\section{Minimum gate resistance for a prescribed overshoot}

A gate driver that steps its output by $V_d$ into a series loop of resistance $R$, inductance $L$ and capacitance $C$ can carry the gate voltage beyond its final value. If the allowed excess is a fraction $M$ of the step, with $0<M<1$, the loop resistance must satisfy
\begin{equation}
R\;\ge\;R_{\min}=2\sqrt{\frac{L}{C}}\;\frac{\ln(1/M)}{\sqrt{\pi^2+(\ln M)^2}} .
\label{eq:result}
\end{equation}
This page derives the bound twice. The first route solves for the voltage as a function of time. The second follows the energy through half a turn in the plane of voltage and current, without solving for the time dependence. The bound is then applied to a GaN transistor model in a leaded package with a gate loop of 5~nH.

\subsection{Circuit and conventions}

The voltage $v(t)$ is that across the gate capacitance inside the transistor, and $i(t)$ is the loop current, positive when it charges the gate. The premises are:
\begin{itemize}
\item $R$, $L$ and $C$ are constants, with $R\ge 0$ and $L,C>0$. $R$ is the total series resistance: driver output, external resistor and internal gate resistance.
\item The drain--source voltage is held fixed, so $C$ is the sum of the gate--source and gate--drain capacitances. The power current induces no voltage in the gate loop, and the gate draws no leakage current.
\item The driver voltage jumps from $0$ to $V_d>0$ at $t=0$ and stays there. Before the jump the loop is at rest, so $v(0)=0$ and $i(0)=0$.
\end{itemize}
Kirchhoff's voltage law and the capacitor law give, for $t>0$,
\begin{equation}
L\frac{di}{dt}+Ri+v=V_d,\qquad i=C\frac{dv}{dt}.
\label{eq:circuit}
\end{equation}
Define the characteristic impedance $Z_0=\sqrt{L/C}$, the scaled time $\tau=t/\sqrt{LC}$ and the damping ratio
\begin{equation}
z=\frac{R}{2Z_0}=\frac{R}{2}\sqrt{\frac{C}{L}} .
\label{eq:z}
\end{equation}
The scaled deviation from the final voltage and the scaled current are
\begin{equation}
y=\frac{v-V_d}{V_d},\qquad p=\frac{Z_0\,i}{V_d}.
\end{equation}
With a prime for $d/d\tau$, equations \eqref{eq:circuit} become
\begin{equation}
y'=p,\qquad p'=-2zp-y,\qquad y(0)=-1,\quad p(0)=0 .
\label{eq:scaled}
\end{equation}
The fractional overshoot $S$ is the largest value of $y$ if $y$ becomes positive, and zero otherwise. The task is to find all $z\ge0$ for which $S\le M$.

\subsection{Route 1: the voltage as a function of time}

\paragraph{Solution below critical damping.} Eliminating $p$ from \eqref{eq:scaled} gives $y''+2zy'+y=0$. The trial function $e^{\lambda\tau}$ requires $\lambda^2+2z\lambda+1=0$. For $0\le z<1$ the roots are $\lambda=-z\pm \mathrm{i}s$ with $s=\sqrt{1-z^2}$, where $\mathrm{i}$ is the imaginary unit. The real solution is therefore $e^{-z\tau}(a\cos s\tau+b\sin s\tau)$. The condition $y(0)=-1$ gives $a=-1$, and $y'(0)=0$ gives $-za+sb=0$, hence $b=-z/s$:
\begin{equation}
y(\tau)=-e^{-z\tau}\left(\cos s\tau+\frac{z}{s}\sin s\tau\right).
\label{eq:y}
\end{equation}

\paragraph{Extrema.} On differentiation the cosine terms cancel. The sine terms have the coefficient $z^2/s+s=1/s$, because $z^2+s^2=1$. Thus
\begin{equation}
y'(\tau)=\frac{e^{-z\tau}}{s}\sin s\tau .
\label{eq:yp}
\end{equation}
The stationary points at $\tau>0$ are $\tau_n=n\pi/s$ with $n=1,2,3,\dots$ At these points the sine in \eqref{eq:y} vanishes and the cosine equals $(-1)^n$, so
\begin{equation}
y(\tau_n)=(-1)^{n+1}e^{-n\pi z/s}.
\label{eq:extrema}
\end{equation}
Odd $n$ gives maxima above the final voltage. None of them exceeds the first, since the exponential does not grow with $n$. The overshoot is
\begin{equation}
S(z)=\exp\left(-\frac{\pi z}{\sqrt{1-z^2}}\right),\qquad 0\le z<1,
\label{eq:S}
\end{equation}
and the peak gate voltage is $V_d(1+S)$.

\paragraph{Critical damping and above.} For $z=1$ the solution with the same initial values is $y=-(1+\tau)e^{-\tau}$. For $z>1$ it is
\begin{equation}
y=-e^{-z\tau}\left(\cosh k\tau+\frac{z}{k}\sinh k\tau\right),\qquad k=\sqrt{z^2-1}.
\end{equation}
Both are negative at every $\tau\ge0$. Hence $S=0$ for $z\ge1$, and every such $z$ is allowed.

\paragraph{Solving for the resistance.} Write $\Lambda=\ln(1/M)>0$. For $0\le z<1$ the requirement $S\le M$ reads $\pi z/\sqrt{1-z^2}\ge\Lambda$. Both sides are non-negative, so squaring and multiplying by $1-z^2>0$ preserve the inequality in both directions:
\begin{equation}
\pi^2z^2\ge\Lambda^2(1-z^2)
\quad\Longleftrightarrow\quad
z\ge z_{\min}=\frac{\Lambda}{\sqrt{\pi^2+\Lambda^2}} .
\label{eq:zmin}
\end{equation}
Since $z_{\min}<1$, the allowed values below critical damping join those with $z\ge1$ to form the single range $z\ge z_{\min}$. Multiplication by $2Z_0$ turns this into \eqref{eq:result}.

\subsection{Route 2: energy lost in half a turn}

\paragraph{The energy and its loss.} Consider the quantity
\begin{equation}
W=\tfrac12C(v-V_d)^2+\tfrac12Li^2=\tfrac12CV_d^2\,(y^2+p^2).
\label{eq:W}
\end{equation}
It vanishes when the gate rests at its final voltage. Its rate of change follows from \eqref{eq:circuit}:
\begin{equation}
\frac{dW}{dt}=(v-V_d)\,i+i\,(V_d-Ri-v)=-Ri^2 .
\label{eq:loss}
\end{equation}
The distance of the point $(y,p)$ from the origin therefore never grows. The overshoot follows once the shrinkage of this distance up to the first peak is known.

\paragraph{Polar coordinates.} Set
\begin{equation}
y=-r\cos\theta,\qquad p=r\sin\theta .
\end{equation}
The motion starts at $r=1$, $\theta=0$. A peak above the final voltage has $p=0$ and $y>0$, and the first candidate is $\theta=\pi$, where $y=r$. From $r^2=y^2+p^2$ and \eqref{eq:scaled},
\begin{equation}
rr'=yp+p(-2zp-y)=-2zp^2
\quad\Longrightarrow\quad
\frac{r'}{r}=-2z\sin^2\theta ,
\label{eq:r}
\end{equation}
which is \eqref{eq:loss} in scaled form. The angle obeys
\begin{equation}
\theta'=\frac{py'-yp'}{r^2}=\frac{p^2+y^2+2zyp}{r^2}=1-z\sin2\theta .
\label{eq:theta}
\end{equation}
The radius has dropped out of the angle equation.

\paragraph{Half a turn.} For $0\le z<1$ the right side of \eqref{eq:theta} is at least $1-z>0$. The angle therefore increases steadily and reaches $\pi$ after a finite time. Dividing \eqref{eq:r} by \eqref{eq:theta} removes the time:
\begin{equation}
\ln r(\pi)=-\int_0^{\pi}\frac{2z\sin^2\theta}{1-z\sin2\theta}\,d\theta
=-\int_0^{\pi}\frac{z-z\cos2\theta}{1-z\sin2\theta}\,d\theta .
\label{eq:int}
\end{equation}
The part with $\cos2\theta$ is a total derivative,
\begin{equation}
\frac{z\cos2\theta}{1-z\sin2\theta}=-\frac12\frac{d}{d\theta}\ln(1-z\sin2\theta),
\end{equation}
and integrates to zero because the logarithm has the same value at $0$ and $\pi$. The remaining integrand has period $\pi$, so its range may be shifted to $(-\pi/2,\pi/2)$. With $u=\tan\theta$, $d\theta=du/(1+u^2)$ and $\sin2\theta=2u/(1+u^2)$,
\begin{equation}
\int_{-\pi/2}^{\pi/2}\frac{z\,d\theta}{1-z\sin2\theta}
=\int_{-\infty}^{\infty}\frac{z\,du}{(u-z)^2+1-z^2}
=\frac{\pi z}{\sqrt{1-z^2}} .
\label{eq:arctan}
\end{equation}
Hence $r(\pi)=\exp(-\pi z/\sqrt{1-z^2})$.

\paragraph{Why this is the highest point.} While $0<\theta<\pi$ the current is positive and $y$ rises from $-1$ to $r(\pi)$. Afterwards $y\le r\le r(\pi)$, since $r$ does not increase. The overshoot is thus $S=r(\pi)$.

\paragraph{Strong damping.} For $z\ge1$ the angle equation has a rest point $\theta_s=\tfrac12\arcsin(1/z)$, with $0<\theta_s\le\pi/4$. The right side of \eqref{eq:theta} is smooth, so solutions are unique and a motion that starts at $\theta=0$ cannot cross $\theta_s$. Nor can it return below $\theta=0$, where $\theta'=1$. It follows that $\cos\theta>0$ and $y<0$ throughout, and there is no overshoot.

\paragraph{Solving for the resistance.} For $0\le z<1$ put $z=\sin\beta$ with $0\le\beta<\pi/2$. Then $\pi z/\sqrt{1-z^2}=\pi\tan\beta$, and $S\le M$ becomes $\tan\beta\ge\Lambda/\pi$. Both tangent and sine increase on this interval, and $\sin\beta=\tan\beta/\sqrt{1+\tan^2\beta}$, so
\begin{equation}
z=\sin\beta\ge\frac{\Lambda/\pi}{\sqrt{1+\Lambda^2/\pi^2}}=\frac{\Lambda}{\sqrt{\pi^2+\Lambda^2}} .
\end{equation}
The values $z\ge1$ are allowed as well and exceed this bound. With $R=2Z_0z$ the result \eqref{eq:result} follows again.

\subsection{What each route assumes}

Both routes use the premises listed under the circuit: constant $R$, $L$ and $C$, a loop at rest, an ideal step and no further voltage in the loop. They use them differently.

\paragraph{Route 1} assumes a linear equation with constant coefficients, because it builds the solution from exponentials. In return it gives the time and height of every extremum. Linearity also extends the bound to slower edges. Let $g(t)$ be the response to a unit step, with $g=0$ for $t<0$, and let the driver voltage $V(t)$ rise from $0$ to $V_d$ without ever falling. By superposition,
\begin{equation}
v(t)=\int g(t-t')\,dV(t')\le(1+S)\int dV(t')=(1+S)V_d .
\end{equation}
The condition $R\ge R_{\min}$ is therefore sufficient for every such edge. For the ideal step it is also necessary.

\paragraph{Route 2} assumes constant $L$ and $C$, so that $W$ is quadratic and decays at the rate $Ri^2$. It also assumes a constant driver voltage after the step, which fixes the centre of the polar coordinates. It uses no superposition. Constant $R$ enters when the angle equation is separated from the radius. If $R$ is replaced by a positive function $R(i)$, \eqref{eq:loss} still holds and $r\le1$ still limits the overshoot to the full step. The angle equation then contains $r$ through $i$, and the integral \eqref{eq:int} no longer stands alone.

Route 2 also yields the heat. At the peak $W$ has fallen from $\tfrac12CV_d^2$ to $\tfrac12CV_d^2S^2$, so the resistance has received
\begin{equation}
Q=\tfrac12CV_d^2\,(1-S^2)
\label{eq:heat}
\end{equation}
by that moment.

\subsection{Worked case: a leaded package}

The gate loop has $L=$~5~nH. The transistor model has an assumed constant gate capacitance of 200~pF. The driver steps from 0 to 5~V, and the design limit for the gate voltage is 6~V. The allowed fraction is
\begin{equation}
M=\frac{V_{\max}-V_d}{V_d},
\end{equation}
which is 0.200 here. The characteristic impedance is 5~$\Omega$ and the smallest damping ratio is 0.456. The total loop resistance must be at least 4.56~$\Omega$.

At this minimum, $\sqrt{1-z_{\min}^2}=\pi/\sqrt{\pi^2+\Lambda^2}$, so the first peak occurs at
\begin{equation}
t_1=\sqrt{LC}\,\sqrt{\pi^2+\Lambda^2},
\end{equation}
or 3.53~ns after the step. By \eqref{eq:heat} the heat released up to then is 2.40~nJ.

\paragraph{Choosing the external resistor.} Let the driver output contribute an assumed 1~$\Omega$ and the internal gate resistance an assumed 1~$\Omega$. The external resistor must then supply at least 2.56~$\Omega$. A resistor of 3~$\Omega$ meets this. Inserting the new total into \eqref{eq:z} and \eqref{eq:S} gives an overshoot fraction of 0.163 and a peak of 5.82~V, below the design limit.

How does the gate voltage settle when the loop resistance lies below, at or above the minimum? The figure shows $v(t)$ after the step from 0 to 5~V, with $L=$~5~nH and $C=$~200~pF held fixed, for a loop without an external resistor, for $R=R_{\min}$ and for twice the chosen external resistor. Without the external resistor the first peak exceeds the design limit, at $R_{\min}$ it just touches the limit, and with the largest resistance the voltage rises more slowly and barely passes its final value.

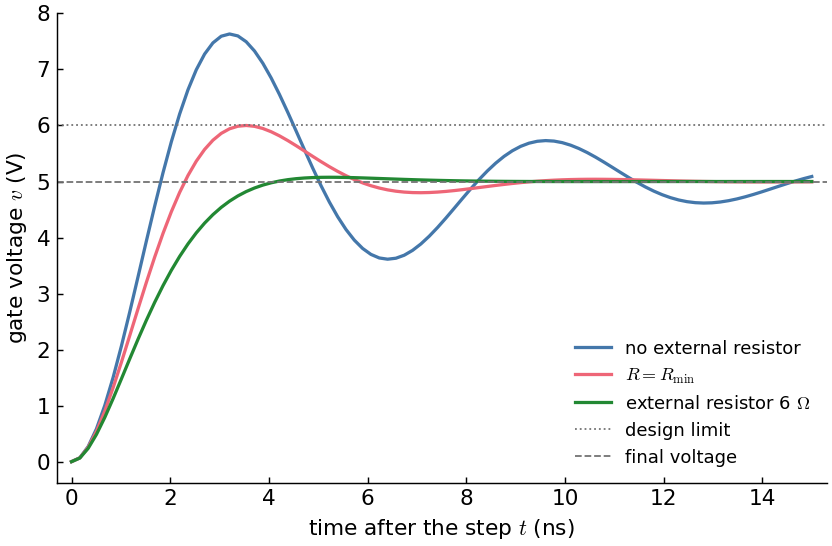

\paragraph{Other allowances.} For the same $L$ and $C$, equation \eqref{eq:result} gives:

\begin{center}
\begin{tabular}{ccc}
allowed $M$ & $z_{\min}$ & $R_{\min}$ ($\Omega$)\\
\hline
0.05 & 0.690 & 6.90\\
0.1 & 0.591 & 5.91\\
0.3 & 0.358 & 3.58
\end{tabular}
\end{center}

\paragraph{A negative off level.} If the driver steps from $V_{\mathrm{off}}$ to $V_{\mathrm{on}}$ and the loop starts at rest at $V_{\mathrm{off}}$, the deviation $v-V_{\mathrm{on}}$ obeys the same equation with $V_d=V_{\mathrm{on}}-V_{\mathrm{off}}$. The allowed fraction refers to the full swing:
\begin{equation}
M=\frac{V_{\max}-V_{\mathrm{on}}}{V_{\mathrm{on}}-V_{\mathrm{off}}} .
\end{equation}
With an off level of $-$3~V and the other values unchanged, $M$ falls to 0.125 and the minimum total resistance rises to 5.52~$\Omega$.

\paragraph{Turn-off.} A downward step reverses the sign of the swing. With the same $R$, $L$ and $C$, the gate first passes below its off level by $SV_d$. By \eqref{eq:extrema} with $n=2$, it then rebounds above that level by $S^2V_d$. For the chosen resistor and an off level of zero the rebound is 0.133~V.

\paragraph{Tolerances.} At fixed $M$, $R_{\min}$ is proportional to $\sqrt{L/C}$. Halving the loop inductance lowers it by a factor $\sqrt2$. If $L$ and $C$ are constants known to lie within intervals, the largest $L$ combined with the smallest $C$ gives the resistance that satisfies the bound for every pair.